1. Premises and statement

I take H = H₀ + λV. The operator H₀ is self-adjoint and has a complete orthonormal set of eigenvectors |k⟩ with eigenvalues Eₖ. The level I follow, E₀, is nondegenerate and is separated from the others by a gap Δ = inf |Eₖ − E₀| > 0, the infimum being over k ≠ 0. The perturbation V is self-adjoint, with elements Vₖₗ = ⟨k|V|l⟩. I write Q = 1 − |0⟩⟨0|, and ε = E − E₀ for the shift of the level. A subscript on E labels an unperturbed level, and a bracketed superscript labels a Rayleigh-Schrödinger coefficient:

ε = λE⁽¹⁾ + λ²E⁽²⁾ + λ³E⁽³⁾ + …

For an energy z I define the reduced resolvent and the Brillouin-Wigner function by

R(z) = Σ(k≠0) |k⟩⟨k|/(z − Eₖ),

fⱼ(z) = ⟨0|V [R(z)V]^(j−1)|0⟩,   f(z) = Σ(j≥1) λʲ fⱼ(z).   (1)

Thus f₁ = V₀₀ does not depend on z, and f₂(z) = Σ(k≠0) |V₀ₖ|²/(z − Eₖ). Primes on f denote derivatives with respect to z. The Brillouin-Wigner equation

E = E₀ + f(E)   (2)

has the unknown energy in its denominators. I want to show that the solution which tends to E₀ as λ → 0 is

E − E₀ = Σ(n≥1) (1/n!) [dⁿ⁻¹/dzⁿ⁻¹ f(z)ⁿ] at z = E₀,   (3)

and that sorting (3) by powers of λ gives the Rayleigh-Schrödinger series. For V₀₀ = 0 the fourth coefficient is to be

E⁽⁴⁾ = f₄(E₀) − E⁽²⁾N,   N = Σ(k≠0) |V₀ₖ|²/(E₀ − Eₖ)².   (4)

Route A locates the root of (2) by a contour integral. Route B starts again from the Schrödinger equation, solves it in formal power series and counts the terms. Neither uses a result of the other.

2. Route A: partitioning and a contour integral

Reduction to a scalar equation. On this route I take V to be bounded, with operator norm v, and I allow λ to be complex. Let D be the closed disc |z − E₀| ≤ Δ/2. Every other unperturbed level lies at least Δ/2 from each point of D, so ‖R(z)‖ ≤ 2/Δ there. With u = 2|λ|v/Δ, definition (1) gives

|λʲ fⱼ(z)| ≤ (|λ|v)ʲ (2/Δ)^(j−1) = (Δ/2) uʲ.   (5)

For u < 1 the series for f converges uniformly on D and on a slightly larger disc, so f is holomorphic in a neighbourhood of D.

Let ψ be an eigenvector of H whose eigenvalue E lies in D, and split it as ψ = γ|0⟩ + Qψ. Projecting the eigenvalue equation with Q and with ⟨0| gives

(E − H₀)Qψ = λQVψ,   (E − E₀)γ = λ⟨0|V|ψ⟩.

On the range of Q the inverse of E − H₀ is R(E), so the first equation becomes

[1 − λR(E)V]ψ = γ|0⟩.

Since ‖λR(E)V‖ ≤ u < 1, the bracket is inverted by its geometric series. If γ were zero, ψ would vanish, so I may set γ = 1 and obtain

ψ = Σ(j≥0) [λR(E)V]ʲ |0⟩.   (6)

Inserting (6) into the second projected equation gives (2). Conversely, if E in D solves (2), the vector (6) satisfies both projected equations. The eigenvalues of H in D are therefore the roots of (2) in D.

Counting the roots. I put w = z − E₀, F(w) = f(E₀ + w) and g(w) = w − F(w), and I call C the circle |w| = Δ/2, taken anticlockwise. Summing (5) over j shows that on C

|F(w)/w| ≤ θ,   θ = u/(1 − u).

If V₀₀ = 0 the sum starts at j = 2, and I may take θ = u²/(1 − u) instead. The condition θ < 1 then reads

u < 1/2 in general,   u < (√5 − 1)/2 if V₀₀ = 0.   (7)

Under (7), |F| < |w| on C. By Rouché's theorem g has as many zeros inside C as the function w has, namely one, and this zero is simple. It is the shift ε. Because |ε| = |F(ε)| ≤ θΔ/2, it tends to zero with λ.

Extracting the root. The function w g′(w)/g(w) has residue ε at the zero of g and no other singularity inside C. Hence

ε = (1/2πi) ∮ w g′(w)/g(w) dw.

On C I factor g = w(1 − F/w), which gives

g′/g = 1/w + d/dw ln(1 − F/w).

The first term contributes ∮ dw = 0. In the second, 1 − F/w stays within a distance θ < 1 of the point 1, so the principal logarithm is single-valued along C. Integration by parts therefore leaves no boundary term:

ε = −(1/2πi) ∮ ln[1 − F(w)/w] dw.   (8)

The series −ln(1 − ζ) = Σ(n≥1) ζⁿ/n converges uniformly for |ζ| ≤ θ, so I integrate term by term:

ε = Σ(n≥1) (1/n) (1/2πi) ∮ F(w)ⁿ/wⁿ dw.   (9)

By Cauchy's formula for derivatives, the integral with its factor 1/2πi equals the (n − 1)th derivative of Fⁿ at w = 0 divided by (n − 1)!. Together with the factor 1/n this is (3).

The length of C is πΔ, so the nth term of (9) is bounded in modulus by (Δ/2)θⁿ/n. Each term is holomorphic in λ, and the bound makes the convergence uniform on every closed disc of λ inside the range (7). By the Weierstrass theorem ε is holomorphic in λ there, and I may collect its Taylor coefficients term by term.

Sorting by order. With f and its derivatives evaluated at E₀, the terms n = 1, 2, 3 of (3) are

ε = f + f f′ + [f (f′)² + ½ f² f″] + …   (10)

The function f is of order λ, while each of its derivatives is of order λ², because f₁ is constant. For n ≥ 2 every product in the nth term has n factors, at least one of them differentiated, and so starts at order λⁿ⁺¹ or higher. The terms displayed in (10) thus contain everything through λ⁴:

E⁽¹⁾ = f₁,
E⁽²⁾ = f₂,
E⁽³⁾ = f₃ + f₁f₂′,
E⁽⁴⁾ = f₄ + f₂f₂′ + f₁f₃′ + ½ f₁²f₂″.   (11)

Differentiating the sum for f₂ gives f₂′(E₀) = −N. When V₀₀ = 0 the products containing f₁ drop out, and the last line of (11) is (4).

3. Route B: the recursion and a count of its terms

The recursion. I now treat ε and ψ = ψ₀ + λψ₁ + λ²ψ₂ + … as formal power series in λ. I fix ψ₀ = |0⟩ and ⟨0|ψⱼ⟩ = 0 for j ≥ 1, so that ⟨0|ψ⟩ = 1. The operator S = R(E₀) obeys S|0⟩ = 0 and S(E₀ − H₀) = Q. I assume that every finite product of factors V and S can be applied to |0⟩.

I write the Schrödinger equation as

(E₀ − H₀)ψ = (λV − ε)ψ.

Applying first ⟨0| and then S to this equation gives

ε = λ⟨0|V|ψ⟩,   ψ = |0⟩ + S(λV − ε)ψ.   (12)

The coefficients of λʲ, for j ≥ 1, are

E⁽ʲ⁾ = ⟨0|V|ψⱼ₋₁⟩,
ψⱼ = SVψⱼ₋₁ − Σ(i=1 to j−1) E⁽ⁱ⁾ Sψⱼ₋ᵢ.   (13)

The term i = j is absent because S|0⟩ = 0. Each step uses earlier quantities alone, so (13) determines both series uniquely.

Fourth order. For V₀₀ = 0 I have E⁽¹⁾ = 0, and three steps give

ψ₁ = SV|0⟩,
ψ₂ = SVSV|0⟩,
ψ₃ = SVSVSV|0⟩ − E⁽²⁾S²V|0⟩,

with E⁽²⁾ = ⟨0|VSV|0⟩. The next energy coefficient is

E⁽⁴⁾ = ⟨0|VSVSVSV|0⟩ − E⁽²⁾⟨0|VS²V|0⟩.

The first matrix element is f₄(E₀), and the second is N, so this is (4). Moreover N = ⟨ψ₁|ψ₁⟩, and for real λ the squared norm of ψ is 1 + λ²N + O(λ³). Dividing λ²E⁽²⁾ by 1 + λ²N produces −λ⁴E⁽²⁾N at fourth order, which is why I call this the renormalisation term. If E₀ is the lowest level, E⁽²⁾ ≤ 0 and the term is non-negative.

All orders. Since λV − ε has no term of order zero, I can iterate the second equation of (12) as a formal series. The first equation then becomes

ε = λ Σ(p≥0) ⟨0|V [S(λV − ε)]ᵖ|0⟩.

On multiplying out, each factor is either λSV or −εS. A product whose rightmost factor is −εS annihilates |0⟩. Every surviving product therefore splits uniquely into blocks, each consisting of l ≥ 0 factors −εS followed by one factor λSV. Such a block equals λ(−ε)ˡ Sˡ⁺¹V. Collecting equal powers of ε, I find

ε = Σ(m≥0) cₘ εᵐ.   (14)

Here cₘ is (−1)ᵐ times the sum of all strings

λʲ ⟨0|V S^(l₁+1) V S^(l₂+1) V … S^(lⱼ₋₁+1) V|0⟩

with j ≥ 1 and l₁ + … + lⱼ₋₁ = m. The string with j = 1 is λV₀₀ and belongs to c₀.

To identify cₘ, I expand each denominator of R in powers of w = z − E₀:

R(E₀ + w) = Σ(l≥0) (−w)ˡ Sˡ⁺¹.

Putting this into (1) generates the same strings with the same signs. Order by order in λ, therefore,

f(E₀ + w) = Σ(m≥0) cₘ wᵐ,   (15)

so c₀ = f, c₁ = f′, c₂ = ½f″ and so on, evaluated at E₀. Equation (14) is thus the formal version of (2). Every cₘ contains at least one factor λ, so the coefficient of λʲ on the right of (14) involves E⁽ⁱ⁾ with i < j and no higher ones. It follows that (14) has a unique formal solution without a constant term.

Solving by words. I call a sequence (m₁, …, mₙ) of non-negative integers a word, and give it the weight cₘ₁cₘ₂…cₘₙ, one factor for each letter. Its running sums are

sᵢ = (m₁ − 1) + … + (mᵢ − 1).

I call the word admissible if sᵢ ≥ 0 for i < n and sₙ = −1. Let T be the sum of the weights of all admissible words. The letters of an admissible word of length n add up to n − 1, and its weight is of order λⁿ or higher. Each power of λ thus receives finitely many words, and T is a well-defined formal series.

An admissible word that begins with 0 consists of that letter alone. If it begins with m ≥ 1, then s₁ = m − 1, and the running sum can fall by at most one per letter. Its first arrivals at m − 2, m − 3, …, −1 cut the rest of the word into m pieces, each of them admissible. Conversely, the letter m followed by any m admissible words is admissible. Weights multiply when words are joined, so

T = Σ(m≥0) cₘ Tᵐ.

By the uniqueness of the solution of (14), T = ε.

Removing the condition on the running sums. I take any word of length n whose letters add up to n − 1, so that sₙ = −1, and repeat it periodically, so that sᵢ₊ₙ = sᵢ − 1. Consider the cyclic rotation that starts just after position p, with 1 ≤ p ≤ n. It is admissible if and only if sᵢ ≥ sₚ for p < i < p + n.

For positions up to n this requires sᵢ ≥ sₚ when p < i ≤ n. For positions beyond n it requires sᵢ − 1 ≥ sₚ, that is sᵢ > sₚ, when 1 ≤ i < p. The two requirements together say that p is the first position at which the minimum of s₁, …, sₙ is reached. There is one such position, so one of the n rotations is admissible and the others are not.

Each rotation permutes the set of words of length n with letter sum n − 1 and preserves their weights. The total weight of this set is consequently n times the weight of its admissible members, and

ε = Σ(n≥1) (1/n) Σ(m₁+…+mₙ = n−1) cₘ₁cₘ₂…cₘₙ.   (16)

By (15), the inner sum is the coefficient of wⁿ⁻¹ in f(E₀ + w)ⁿ. That coefficient is the (n − 1)th derivative of fⁿ at E₀ divided by (n − 1)!, so (16) is (3).

The admissible words with up to three letters are (0), (1,0), (1,1,0) and (2,0,0). Their weights c₀, c₁c₀, c₁²c₀ and c₂c₀² reproduce (10). For V₀₀ = 0 the renormalisation term is the leading part of the word (1,0).

4. The cosine superlattice by both routes

I consider an electron with a constant effective mass m*, moving along a coordinate ξ in the potential U₀ cos(2πξ/L). Let W be its energy, and set

x = πξ/L,   E_L = ħ²π²/(2m*L²),   a = W/E_L,   q = U₀/(2E_L).

The Schrödinger equation becomes Mathieu's equation,

d²y/dx² + (a − 2q cos 2x)y = 0.

At zero Bloch wave number y has period π. I use the mean over one period as the scalar product, with H₀ = −d²/dx², V = 2 cos 2x and λ = q. Both operators preserve parity, so the states reached from |0⟩ = 1 are |k⟩ = √2 cos 2kx with k ≥ 1. The unperturbed levels are Eₖ = 4k². The product formula for cosines gives V₀₁ = √2 and ⟨k|V|k+1⟩ = 1 for k ≥ 1. All other elements, apart from the transposes of these, vanish; in particular V₀₀ = 0.

Here Δ = 4 and v = 2, so u = |q|, and (7) guarantees convergence for |q| < 0.618. For real q in this range the min-max principle puts every periodic eigenvalue except the lowest at or above 4 − 2|q| > 2. The root in D is therefore the lowest one, the characteristic value a₀(q). By the oscillation theorem for Hill's equation it is the bottom of the lowest miniband.

Route A. Each fⱼ is a sum over paths of j unit steps in k that leave 0 and return to it for the first time at the last step. Such a path has an even number of steps, so the odd fⱼ vanish and a₀ is even in q. The paths 0→1→0 and 0→1→2→1→0 give

f₂(z) = 2/(z − 4),   f₄(z) = 2/[(z − 4)²(z − 16)].

Hence E⁽²⁾ = −1/2, N = 1/8 and f₄(0) = −1/128. Equation (4) gives E⁽⁴⁾ = −1/128 + 1/16 = 7/128, so that

a₀(q) = −q²/2 + 7q⁴/128 + O(q⁶).   (17)

The renormalisation term is eight times as large as f₄(0) and has the opposite sign, so it reverses the sign of the quartic coefficient. I can isolate it by keeping f₂ alone in (2). The equation a = 2q²/(a − 4) has the root

a = 2 − √(4 + 2q²) = −q²/2 + q⁴/16 + O(q⁶),

whose quartic term is −E⁽²⁾Nq⁴.

The first term omitted from (17) brings in n = 3 of (3). The two paths of six steps, 0→1→2→1→2→1→0 and 0→1→2→3→2→1→0, give

f₆(z) = 2/[(z − 4)³(z − 16)²] + 2/[(z − 4)²(z − 16)²(z − 36)],

and at z = 0

E⁽⁶⁾ = f₆ + (f₂f₄)′ + (1/6)(f₂³)″.

The three contributions are −1.356 × 10⁻⁴, 0.003174 and −0.01562, and their sum is E⁽⁶⁾ = −0.01259.

Route B. The operator S removes the constant part of an even function and divides the term in cos 2kx by −4k². The recursion (13) then runs as follows:

ψ₁ = −(1/2) cos 2x,
Vψ₁ = −1/2 − (1/2) cos 4x, so E⁽²⁾ = −1/2,
ψ₂ = (1/32) cos 4x,
Vψ₂ = (1/32)(cos 2x + cos 6x), so E⁽³⁾ = 0,
ψ₃ = S(Vψ₂ + ½ψ₁) = (7/128) cos 2x − (cos 6x)/(32·36).

The mean of 2 cos 2x times ψ₃ is E⁽⁴⁾ = 7/128, in agreement with (17). Of this, −1/128 comes from SVψ₂ and 1/16 from ½Sψ₁.

Numerical comparison. I diagonalise H in the twelve states k = 0, …, 11 and call the lowest eigenvalue ã. From it I form the ratios r₄ = (ã + q²/2)/q⁴ and r₆ = (ã + q²/2 − 7q⁴/128)/q⁶.

q = 0.5:   ã = −0.121766,   r₄ = 0.05175,   r₆ = −0.01174
q = 0.3:   ã = −0.0445660,   r₄ = 0.05358,   r₆ = −0.01227
q = 0.1:   ã = −0.00499454,   r₄ = 0.05456,   r₆ = −0.01255

As q decreases, r₄ approaches 7/128 = 0.05469 and r₆ approaches E⁽⁶⁾ = −0.01259.

For a model semiconductor superlattice I assume m* = 0.07 mₑ, with mₑ the free-electron mass, a period L = 10 nm and an amplitude U₀ = 50 meV. Then E_L = 53.7 meV and q = 0.465, which lies inside the range (7). Measured from the mean potential, the miniband bottom of this model has the contributions

second order: -5.817 meV,
f₄ term: -0.020 meV,
renormalisation term: +0.157 meV.

Their sum is -5.680 meV, against -5.686 meV from the diagonalisation; enlarging the basis to sixteen states leaves the latter figure unchanged. Without the renormalisation term I would get -5.837 meV, which is farther from the diagonalised value than the second-order result is.

As q varies, the truncated series depart from the twelve-state eigenvalue ã by the amounts plotted on logarithmic axes, where I mark the model superlattice at q = 0.465 and the sufficient bound (7) at q = 0.618. At small q the errors of the second-, fourth- and sixth-order results scale as q⁴, q⁶ and q⁸. Without the renormalisation term the fourth-order error is still of order q⁴, and it lies slightly above the second-order error over the whole range shown.

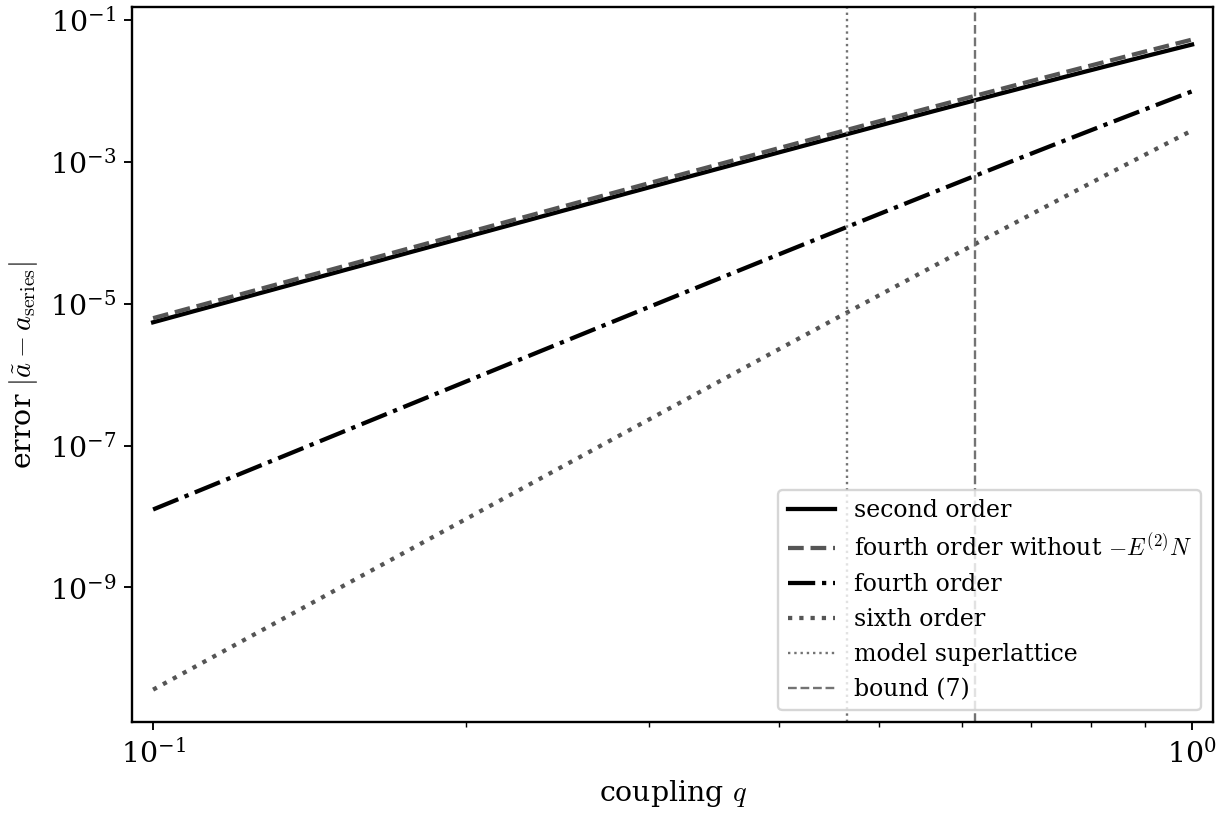

5. What each route assumes

Both routes use a nondegenerate level E₀ separated from the rest of the spectrum. Nondegeneracy makes the projection on |0⟩ a single scalar equation. The gap makes R(z) bounded near E₀, so that S and the derivatives of R at E₀ exist. Neither route needs E₀ to be the lowest level. Neither needs V₀₀ = 0 for (3); that condition reduces the last line of (11) to (4).

Route A assumes in addition that V is bounded and that λ satisfies (7). Boundedness gives the estimate (5), and with it the holomorphy of f. The inequality θ < 1 is used three times: in Rouché's theorem, in making the logarithm single-valued, and in integrating its series term by term. In return the route proves that H has a single eigenvalue in D, that (3) converges to it, and that its expansion in λ converges as well. Condition (7) is sufficient, so it gives a lower bound on the radius of convergence.

Route B assumes that the energy and the state are sought as formal power series with ⟨0|ψ⟩ = 1, and that the strings of V and S acting on |0⟩ exist. It uses no norm of V and no smallness of λ. For example, it suffices that V connects each basis state to finitely many others, whether or not V is bounded, since every ψⱼ is then a finite combination of basis states. The route proves (3) as an identity between the coefficients of each power of λ, and makes no statement about convergence.

When the premises of Route A hold, the vector (6), evaluated at the root, is holomorphic in λ and has ⟨0|ψ⟩ = 1. Its Taylor coefficients therefore obey (13), whose solution is unique, and the formal series of Route B is the convergent series of Route A. The cosine superlattice meets both sets of premises for |q| < 0.618, so in that range (17) is the beginning of a convergent expansion of a₀(q).